# Is a sheet at 4 K cold enough? The degenerate limit in graphene's Boltzmann mobility

**Student:** The mobility of massless Dirac carriers is quoted as $\mu = e v_F\tau/(\hbar\sqrt{\pi n})$. It contains no temperature. Where did the temperature go?

**Lecturer:** Into one replacement. Let us find it for a model sheet of graphene encapsulated in hexagonal boron nitride at 4 K. The encapsulation enters the model in two ways: it leaves the cone $E=\pm\hbar v_F k$ gapless, and it insulates the sheet, so that the net density $n$ of electrons minus holes stays fixed. Take $n>0$, $e>0$, electron charge $-e$, and fourfold spin and valley degeneracy. The density of states is then

$$D(E)=\frac{2|E|}{\pi\hbar^2v_F^2}.$$

For a weak, static, uniform field $\mathcal E$ along $x$ and a relaxation time $\tau(|E|)$, the linearised Boltzmann equation gives $\delta f=e\tau\mathcal E v_x\,\partial f/\partial E$, where $f$ is the Fermi function. The current density is $-e$ times the sum of $v_x\,\delta f$ over states. Since $v_x^2$ averages to $v_F^2/2$ over directions,

$$\sigma=\frac{e^2v_F^2}{2}\int D\,\tau\left(-\frac{\partial f}{\partial E}\right)dE=\frac{e^2}{\pi\hbar^2}\int_{-\infty}^{\infty}|E|\,\tau(|E|)\left(-\frac{\partial f}{\partial E}\right)dE.$$

**Student:** And now you set $-\partial f/\partial E=\delta(E-E_F)$.

**Lecturer:** That is the assumption: the carriers are perfectly degenerate. With $\tau_F=\tau(E_F)$ it gives

$$\sigma_0=\frac{e^2}{h}\,\frac{2E_F\tau_F}{\hbar},\qquad E_F=\hbar v_F\sqrt{\pi n}.$$

Dividing by $ne$ gives

$$\mu_0=\frac{e v_F\tau_F}{\hbar\sqrt{\pi n}}=\frac{e\tau_F}{m^*},\qquad m^*=\frac{\hbar k_F}{v_F},\quad k_F=\sqrt{\pi n}.$$

## "A symmetric peak changes nothing"

**Student:** Then I object to the whole exercise. Take $\tau$ constant. The integrand is $E$ times a peak that is symmetric about the chemical potential $\zeta$. The broadening averages out, so there is no correction.

**Lecturer:** At fixed $\zeta$ you are right, apart from the states below the Dirac point, which we'll bound later. But we fixed $n$, not $\zeta$. Integrating the density by parts gives

$$n=\frac{1}{\pi\hbar^2v_F^2}\int_{-\infty}^{\infty}\operatorname{sgn}(E)\,E^2\left(-\frac{\partial f}{\partial E}\right)dE.$$

This integrand is curved, so the broadening does matter here. For a function $G$ that is smooth around $\zeta$, expand to second order and use $\int x^2\,dx/[4\cosh^2(x/2)]=\pi^2/3$ over the real line:

$$\int G\left(-\frac{\partial f}{\partial E}\right)dE\simeq G(\zeta)+\frac{\pi^2}{6}(k_BT)^2G''(\zeta).$$

With $G=E^2$ the condition of fixed density becomes

$$\zeta^2+\frac{\pi^2}{3}(k_BT)^2=E_F^2,\qquad \zeta\simeq E_F\left[1-\frac{\pi^2}{6}t^2\right],\qquad t=\frac{k_BT}{E_F}.$$

**Student:** So the peak stays symmetric, but its centre moves down.

**Lecturer:** Yes. For constant $\tau$ the conductivity is proportional to $\zeta$, and it falls by the fraction $\pi^2t^2/6$.

## "You chose a convenient relaxation time"

**Student:** Constant $\tau$ was my choice, and a lazy one. What if scattering depends on energy?

**Lecturer:** Let $\tau=\tau_F(|E|/E_F)^p$ with $p\ge-1$, and let this function itself be independent of temperature. Now $G\propto E^{1+p}$ near $\zeta$, so

$$\frac{\sigma}{\sigma_0}\simeq\left(\frac{\zeta}{E_F}\right)^{1+p}\left[1+\frac{\pi^2}{6}p(1+p)\left(\frac{k_BT}{\zeta}\right)^2\right].$$

The shift of $\zeta$ contributes $-(1+p)\pi^2t^2/6$, and the curvature of $G$ contributes $+p(1+p)\pi^2t^2/6$. Their sum is the first correction:

$$\boxed{\frac{\mu-\mu_0}{\mu_0}=\frac{\sigma-\sigma_0}{\sigma_0}\simeq\frac{\pi^2}{6}\,(p^2-1)\left(\frac{k_BT}{E_F}\right)^2}$$

The mobility has the same fractional change as the conductivity because $n$ is fixed.

**Student:** It vanishes at $p=1$ and $p=-1$. Is that a curiosity, or do those exponents belong to actual scatterers?

**Lecturer:** They follow from two simple scattering models. For independent, random, static scatterers whose potential is the same on both sublattices and does not mix valleys, Fermi's golden rule gives

$$\frac1\tau\propto k\int_0^{2\pi}|V_q|^2\,\frac{1+\cos\theta}{2}\,(1-\cos\theta)\,d\theta,\qquad q=2k\sin\frac{\theta}{2}.$$

The factor $k$ comes from the density of final states, and $(1+\cos\theta)/2$ is the overlap of the Dirac spinors.

- If $V_q$ is constant, then $1/\tau\propto k$, so $p=-1$.
- If $V_q\propto1/q$, as for unscreened charges in the plane of the sheet, then $1/\tau\propto k\cdot k^{-2}=1/k$, so $p=1$.

In both cases the remaining angular integral is finite, so the powers of $k$ settle the exponent.

**Student:** Then constant $\tau$ wasn't a harmless choice. It gives the largest correction between those two cases.

**Lecturer:** In magnitude, yes: $|p^2-1|$ on the interval $-1\le p\le1$ peaks at $p=0$. So we use $p=0$ for the numbers.

## "Give me the size"

**Student:** Fine. How large is it at 4 K?

**Lecturer:** The thermal energy is $k_BT=$ 0.345 meV. Assume $v_F=$ 10⁶ m/s and take three densities. For $p=0$ the boxed result gives:

| $n$ (cm⁻²) | $E_F$ (meV) | $k_BT/E_F$ | $(\mu-\mu_0)/\mu_0$ |
|---|---|---|---|
| 10¹⁰ | 11.7 | 0.0295 | −0.00144 |
| 10¹¹ | 36.9 | 0.00934 | −1.44 × 10⁻⁴ |
| 10¹² | 117 | 0.00295 | −1.44 × 10⁻⁵ |

Since $E_F^2\propto n$, the correction scales as $T^2/n$. Each tenfold drop in density makes it ten times larger.

**Student:** Fractions that small are hard to picture. What happens to the mobility itself?

**Lecturer:** Assume $\tau_F=$ 1 ps at the highest density in the table. Then $\mu_0=$ 8.57 × 10⁴ cm²/(V s), and the correction is −1.23 cm²/(V s). The assumed $\tau_F$ sets both values but cancels from their ratio.

**Student:** You still owe me the states below the Dirac point. Your expansion pretended that $|E|$ was $E$.

**Lecturer:** For $E<0$ the peak obeys $-\partial f/\partial E\le e^{-(|E|+\zeta)/k_BT}/(k_BT)$. For $p=0$, replacing $|E|$ by $E$ therefore changes the conductivity integral by at most $2k_BT\,e^{-\zeta/k_BT}$. Replacing $\operatorname{sgn}(E)E^2$ by $E^2$ changes the density integral by at most $4(k_BT)^2e^{-\zeta/k_BT}$. At the lowest density in the table the exponential factor is 2.10 × 10⁻¹⁵, which is smaller than the power-law correction there.

**Student:** So how dilute must the sheet be before I should worry about, say, 1 percent?

**Lecturer:** Put $E_F^2=\pi\hbar^2v_F^2n$ into the boxed result at $p=0$ and solve for the density at which the leading correction has magnitude $\eta$:

$$n_\eta=\frac{\pi}{6\eta}\left(\frac{k_BT}{\hbar v_F}\right)^2.$$

For $\eta=$ 1 percent at 4 K this is 1.44 × 10⁹ cm⁻². In this model, at fixed temperature, a larger density gives a smaller leading correction.

**Student:** Then what decides whether the sheet is "cold" is $k_BT/E_F$, and I can spoil it with the gate as well as with the heater.

**Lecturer:** Yes, and the exponent $p$ decides how much the mobility responds. At $p=0$ the loss comes entirely from the shift of the chemical potential at fixed density. At $p=1$ the curvature of the conductivity integrand cancels that shift to second order. At $p=-1$ the integrand $|E|\tau$ is constant, so neither the shift nor the broadening changes $\sigma$.

The plot below shows $\mu/\mu_0$ against $k_BT/E_F$ at fixed $n$ and $\tau_F$, with the states below the Dirac point included in the full integrals. For $p=0$ the full curve first follows the leading correction and then falls less steeply, while for $p=1$ it stays near the constant $p=-1$ line before it rises. The vertical line marks the lowest density in the table, 10¹⁰ cm⁻² at 4 K, where all the curves are still close to one.

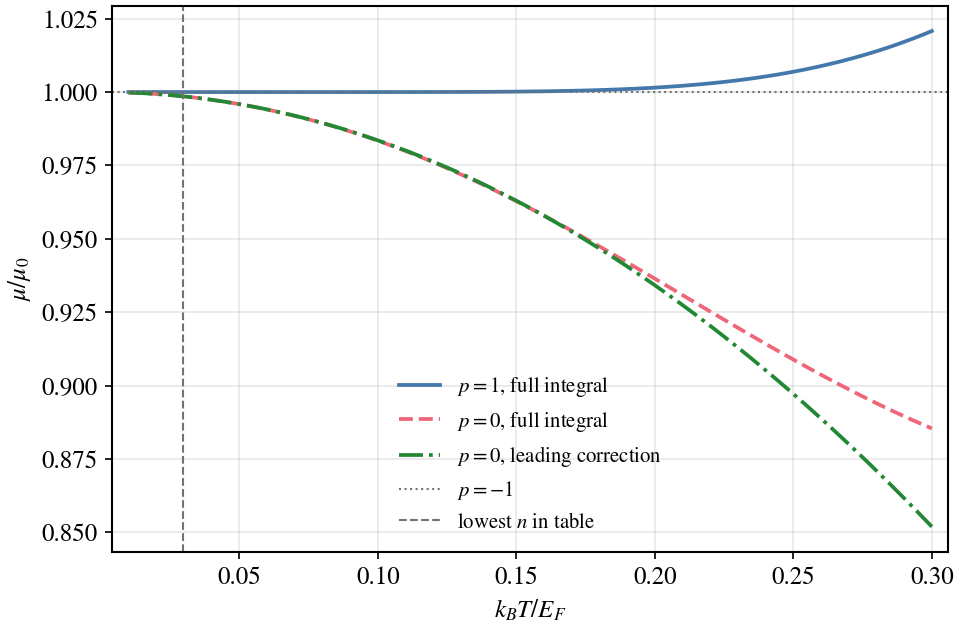

